\section*{Third-order intermodulation of a common-gate stage: limits and scaling}

\subsection*{1. Model and conventions}

Gate and body are at ac ground. The signal enters at the source, and the drain current leaves through the source into a linear passive network.

\begin{itemize}
\item Phasors: $x(t)=\mathrm{Re}\{X e^{j\omega t}\}$, amplitudes are peak values.
\item $F(\omega)$: impedance seen from the source terminal, with the linear device capacitances to ground included.
\item $v_s=v_{oc}+F i$, where $v_{oc}$ is the source voltage at $i=0$. The control voltage is $v=-v_s$, with $v_{\rm lin}=-v_{oc}$.
\item Premises: the channel current follows $v$ without delay, does not depend on the drain voltage, and is kept to third order unless stated otherwise.
\end{itemize}

\begin{equation}
v=v_{\rm lin}-F(\omega)\,i,\qquad i=g_1v+g_2v^2+g_3v^3,\qquad g_1>0,\; g_2\neq0 .
\end{equation}

Two tones, $\omega_1>\omega_2$, spacing $\Delta=\omega_1-\omega_2$. Their first-order control voltages have equal amplitude $A$. The upper sideband is $2\omega_1-\omega_2$, the lower $2\omega_2-\omega_1$.

\subsection*{2. Derivation}

First order: $V_1=V_{\rm lin}/(1+g_1F)$ at each tone. Second order: $v_2=-F(g_1v_2+g_2v_1^2)$, so at each frequency
\begin{equation}
V_2=-g_2\,k\,[v_1^2],\qquad k=\frac{F}{1+g_1F}.
\end{equation}
Let the tone phasors be $a_1,a_2$. Then $[v_1^2]$ is $a_1a_2^*$ at $\Delta$ and $a_1^2/2$ at $2\omega_1$. Mixing with $v_1$ brings both to the upper sideband:
\begin{equation}
[2g_2v_1v_2+g_3v_1^3]=\tfrac34a_1^2a_2^*\,e,\qquad
e=g_3-\tfrac23g_2^2\,[\,2k(\Delta)+k(2\omega_1)\,].
\end{equation}
The third-order current obeys $i_3=-g_1Fi_3+[\ldots]$, which divides this source by $1+g_1F$. Relative to the first-order fundamental $g_1A$,
\begin{equation}
\mathrm{IM3}=\frac34\left|\frac{e}{g_1}\right|\frac{A^2}{|1+g_1F(2\omega_1-\omega_2)|}.
\end{equation}
For the lower sideband exchange the tones. Then $k(-\Delta)=k^*(\Delta)$ replaces $k(\Delta)$.

\subsection*{3. Dimensional analysis}

Let $F$ equal $F_0$ throughout the signal band, $F_2$ throughout the second-harmonic band, and $F_\Delta$ at the spacing. The quantities $g_1,g_2,g_3,A,F_0,F_\Delta,F_2$ contain two independent units, volt and ampere. Five groups remain:
\begin{equation}
\alpha=\frac{g_2A}{g_1},\quad \Lambda=\frac{g_1g_3}{g_2^2},\quad f_0=g_1F_0,\quad f_\Delta=g_1F_\Delta,\quad f_2=g_1F_2 .
\end{equation}
With $\kappa=g_1k=f/(1+f)$,
\begin{equation}
\mathrm{IM3}=\frac34\,\alpha^2\,\frac{|h|}{|1+f_0|},\qquad
h=\Lambda-\tfrac23(2\kappa_\Delta+\kappa_2).
\end{equation}

Width scaling: a width factor $W$ multiplies $g_1,g_2,g_3$ alike. $\Lambda$ and $\alpha$ stay fixed at fixed $A$. IM3 is unchanged if every $F$ is scaled by $1/W$. At fixed $F$, width acts through the three products $g_1F$.

\subsection*{4. Range of the termination term}

Write $1/f=a+jb$; passivity gives $a\ge0$. Then
\begin{equation}
\tfrac14-\left|\kappa-\tfrac12\right|^2=\frac{a}{(1+a)^2+b^2}\ge0 .
\end{equation}
So $\kappa$ lies in a disc of centre $1/2$ and radius $1/2$, and $\tfrac23(2\kappa_\Delta+\kappa_2)$ lies in a disc of centre 1 and radius 1.

\begin{itemize}
\item A null $h=0$ requires $0\le\Lambda\le2$. Every such $\Lambda$ is reached by real $\kappa_\Delta=\kappa_2=\Lambda/2$; the ends are a short and an open circuit.
\item $|\Lambda|\gg2$: $h\to\Lambda$. The terminations change $h$ by a fraction of at most $2/|\Lambda|$.
\item $\Lambda\to0$: $h\to-\tfrac23(2\kappa_\Delta+\kappa_2)$. Second-order feedback alone produces the sideband.
\end{itemize}

\subsection*{5. One resistance at all frequencies}

Let $F=R$ everywhere, $f=g_1R$, and let $V$ be the amplitude of each tone in $v_{\rm lin}$. Then $A=V/(1+f)$ and
\begin{equation}
\mathrm{IM3}=\frac34\left(\frac{g_2V}{g_1}\right)^2|H|,\qquad
H=\frac{\Lambda-2f/(1+f)}{(1+f)^3}.
\end{equation}
\begin{align}
f\to0:&\quad H=\Lambda-(2+3\Lambda)f+O(f^2),\\
f\to\infty:&\quad H=f^{-3}\left[(\Lambda-2)+(8-3\Lambda)/f+O(f^{-2})\right].
\end{align}
The factor $1+f$ changes regime at $f=1$. For $0<\Lambda<2$ there is a null at $f=\Lambda/(2-\Lambda)$. At fixed $V$ and $\Lambda\ne2$, strong feedback lowers IM3 as $f^{-3}$.

\subsection*{6. Bias: from weak to strong inversion}

Assumed saturation characteristic of the model transistor, with $\phi=k_BT/q$, pinch-off voltage $V_P$ and source voltage $V_S$ referred to the body:
\begin{equation}
I=I_0L^2,\qquad L=\ln(1+e^u),\qquad u=\frac{V_P-V_S}{2\phi}.
\end{equation}
Let $\sigma=dL/du=1-e^{-L}$. Differentiation with respect to $-V_S$ gives
\begin{align}
g_1&=\frac{I_0L\sigma}{\phi},\qquad
\frac{g_2}{g_1}=\frac{\sigma+Le^{-L}}{4\phi L},\\
\Lambda&=\frac23\,\frac{Le^{-L}\,[3\sigma+L(2e^{-L}-1)]}{(\sigma+Le^{-L})^2}.
\end{align}

Weak inversion, $L\to0$:
\begin{equation}
\frac{g_2}{g_1}\simeq\frac{1}{2\phi}\left(1-\frac{3L}{4}\right),\qquad \Lambda\simeq\frac23-\frac L4 .
\end{equation}
Strong inversion, $L\to\infty$:
\begin{equation}
\frac{g_2}{g_1}\simeq\frac{1+(L-1)e^{-L}}{4\phi L},\qquad \Lambda\simeq-\frac23L(L-3)e^{-L}.
\end{equation}
The leading forms of $g_2/g_1$ meet at $L=1/2$.

Upper bound: $d\ln I/du$ is not needed, since the curvature of $\ln(dI/du)$ suffices. Here $dI/du=2I_0L\sigma$. Both $\ln\sigma$ and $\ln L$ are concave, the latter because $L\le e^L-1$. Hence $I'I'''\le(I'')^2$ and $\Lambda\le2/3$.

Sign: the bracket in $\Lambda$ is $\psi=3-L-(3-2L)e^{-L}$, with $\psi(0)=0$ and $\psi'=-1+(5-2L)e^{-L}$. The last term falls up to $L=5/2$ and is not positive beyond. So $\psi'$ changes sign once, from plus to minus, and $\psi$ has one positive root, $L_0=$ 3.14. A passive null exists for $0<L<L_0$; for $L>L_0$, $\Lambda<0$ and no passive termination gives one.

At the given temperature of 300 K:

\begin{center}
\begin{tabular}{cccc}
$L$ & $\Lambda$ & $g_2/g_1$ (1/V) & $\gamma=4/(3\Lambda)-1$\\ \hline
0.1 & 0.641 & 18.0 & 1.08\\
0.5 & 0.536 & 13.5 & 1.49\\
1 & 0.400 & 9.67 & 2.33\\
2 & 0.159 & 5.49 & 7.39
\end{tabular}
\end{center}

The last column is the trimming conductance of the next section. At fixed $L$, $A$ and $g_1F$, IM3 scales as $T^{-2}$ through $\phi$.

\subsection*{7. Separate terminations}

Assumed network: a conductance $G_b$ parallel to a capacitance $C_b$ at the spacing, and a short with residual inductance $\ell$ in the harmonic band. With $\omega_0$ the band centre,
\begin{equation}
\gamma=\frac{G_b}{g_1},\quad \eta=\frac{\Delta C_b}{g_1},\quad x=2\omega_0\ell g_1,\qquad
\kappa_\Delta=\frac{1}{1+\gamma+j\eta},\quad \kappa_2=\frac{jx}{1+jx}.
\end{equation}

\begin{center}
\begin{tabular}{lll}
Parameter & small & large\\ \hline
$\gamma$ (at $\eta=0$) & $\kappa_\Delta\simeq1-\gamma$ & $\kappa_\Delta\simeq1/\gamma-1/\gamma^2$\\
$\eta$ & $\kappa_\Delta\simeq\frac{1}{1+\gamma}-\frac{j\eta}{(1+\gamma)^2}$ & $\kappa_\Delta\simeq-\frac{j}{\eta}+\frac{1+\gamma}{\eta^2}$\\
$x$ & $\kappa_2\simeq jx+x^2$ & $\kappa_2\simeq1+j/x$\\
$f_0>0$ & $\frac{1}{1+f_0}\simeq1-f_0$ & $\frac{1}{1+f_0}\simeq1/f_0-1/f_0^2$
\end{tabular}
\end{center}

Crossovers: $\gamma=1$, $\eta=1+\gamma$, $x=1$, $f_0=1$. The imaginary parts of $\kappa_\Delta$ and $\kappa_2$ have their largest magnitudes at $\eta=1+\gamma$ and $x=1$.

\textbf{Trimming.} At $\eta=x=0$ the null needs $2/(1+\gamma)=3\Lambda/2$:
\begin{equation}
\gamma=\frac{4}{3\Lambda}-1 .
\end{equation}
Since $0<\Lambda\le2/3$ on the usable bias range, $\gamma\ge1$. In weak inversion $\gamma\simeq1+3L/4$; as $L\to L_0$ the required resistance tends to zero.

\textbf{Sidebands.} With $\gamma$ so chosen, to first order in $\eta$ and $x$,
\begin{equation}
h_U\simeq\frac{2j}{3}\left[\frac{2\eta}{(1+\gamma)^2}-x\right],\qquad
h_L\simeq-\frac{2j}{3}\left[\frac{2\eta}{(1+\gamma)^2}+x\right].
\end{equation}
The two reactive errors subtract in the upper sideband and add in the lower. The upper first-order term vanishes at
\begin{equation}
\eta_\times=\tfrac12x(1+\gamma)^2,\qquad |h_U(\eta_\times)|\simeq\tfrac13x^2|\gamma-1| \quad(\gamma\neq1).
\end{equation}

\textbf{Asymmetry.} For any terminations with the same $\kappa_2$ at both harmonics,
\begin{equation}
|h_U|^2-|h_L|^2=\tfrac{32}{9}\,\mathrm{Im}\,\kappa_\Delta\,\mathrm{Im}\,\kappa_2
=-\frac{32}{9}\,\frac{\eta\,x}{[(1+\gamma)^2+\eta^2](1+x^2)} .
\end{equation}
The second form belongs to the present network. Unequal $|h|$ requires both imaginary parts to be nonzero. For positive $\eta$ and $x$ the lower sideband is larger, and at fixed $\gamma$ the difference of squares peaks when both crossovers are met.

\textbf{Floor.} If $\Lambda$ is varied at fixed $\kappa$, $|h_U|$ cannot fall below $\tfrac23|\mathrm{Im}(2\kappa_\Delta+\kappa_2)|$. A complex $\kappa$ therefore leaves a finite minimum unless this sum is zero.

\subsection*{8. Amplitude}

Small $A$: IM3 $\propto A^2$. The next order follows in closed form for weak inversion with $F=0$ at all frequencies, where $i\propto e^{v/\phi}$. With $a=A/\phi$ and modified Bessel functions $I_n$, the ratio to the first-order fundamental is
\begin{equation}
\mathrm{IM3}=\frac{2I_1(a)I_2(a)}{a}\simeq
\begin{cases}
\dfrac{a^2}{8}\left(1+\dfrac{5a^2}{24}\right), & a\to0,\\
\dfrac{e^{2a}}{\pi a^2}\left(1-\dfrac{9}{4a}\right), & a\to\infty .
\end{cases}
\end{equation}
The leading term agrees with Section 3 for $\alpha=a/2$ and $\Lambda=2/3$. The first correction equals the leading term at $a=\sqrt{24/5}$.

\subsection*{9. Numbers for a model input stage}

Given: band centre 5 GHz, control amplitude $A=$ 5 mV per tone. Assumed: in-band source resistance 50 $\Omega$, matched by $g_1=1/F_0$; bias $L=$ 1; $C_b=$ 40 pF; $\ell=$ 0.05 nH.

\begin{itemize}
\item $g_1=$ 20.0 mS, $I_0=$ 0.818 mA, drain current 0.818 mA.
\item $\Lambda=$ 0.400, $\alpha=$ 0.0484, $f_0=1$.
\item Trimming: $\gamma=$ 2.33, so $1/G_b=$ 21.5 $\Omega$.
\item Harmonic short: $x=$ 0.0628.
\end{itemize}

\begin{center}
\begin{tabular}{lll}
Crossover & condition & value\\ \hline
in-band feedback & $f_0=1$ & 50 $\Omega$\\
harmonic inductance & $x=1$ & 0.796 nH\\
tone spacing & $\eta=1+\gamma$ & 265 MHz\\
amplitude (weak inversion, $F=0$) & $a=\sqrt{24/5}$ & 56.6 mV
\end{tabular}
\end{center}

Third-order levels from the full $\kappa$, in dB relative to the first-order fundamental:

\begin{center}
\begin{tabular}{ccccc}
$\Delta/2\pi$ (MHz) & $|h_U|$ & $|h_L|$ & upper (dB) & lower (dB)\\ \hline
1 & 0.0403 & 0.0433 & -89.0 & -88.4\\
10 & 0.0267 & 0.0568 & -92.6 & -86.0\\
30 & 0.00387 & 0.0865 & -109.4 & -82.4\\
100 & 0.102 & 0.180 & -81.0 & -76.0
\end{tabular}
\end{center}

The first-order estimate $\eta_\times$ puts the upper minimum at 27.7 MHz; minimising the full $|h_U|$ gives 27.7 MHz.

For comparison, the same resistance $F=F_0$ at all frequencies gives $|h|=|\Lambda-1|=$ 0.600 and -65.6 dB in both sidebands. At a spacing of 10 MHz the separate terminations lower the upper sideband by 27.0 dB and the lower by 20.5 dB. The in-band match is the same in both cases.

Compared with the single resistance $F=F_0$, the separate terminations give lower third-order levels in both sidebands over the whole plotted range, but only the upper sideband has a sharp minimum. The levels are plotted against the tone spacing at fixed $L=$ 1, $A=$ 5 mV, $F_0=$ 50 $\Omega$, $\gamma=$ 2.33, $C_b=$ 40 pF and $\ell=$ 0.05 nH. The lower sideband rises steadily with the spacing, because there the two reactive errors add.

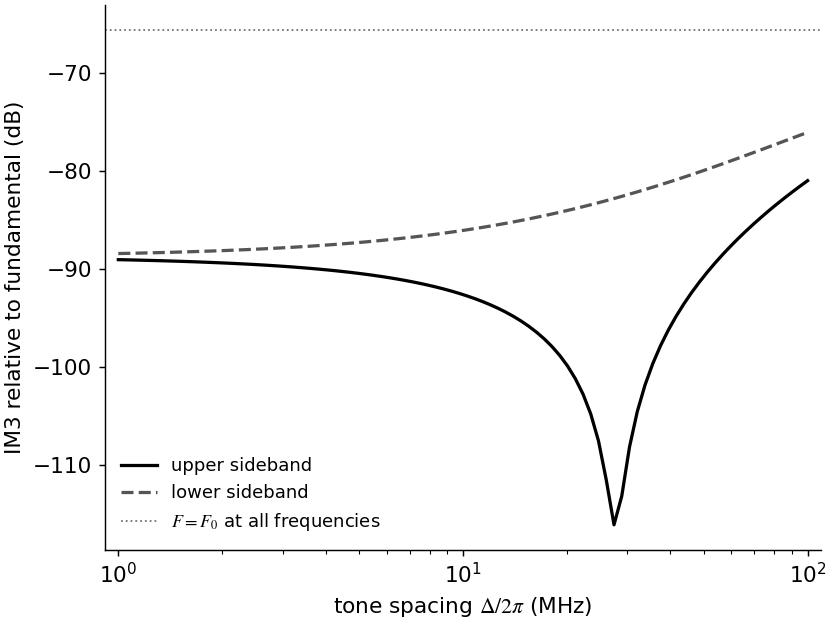

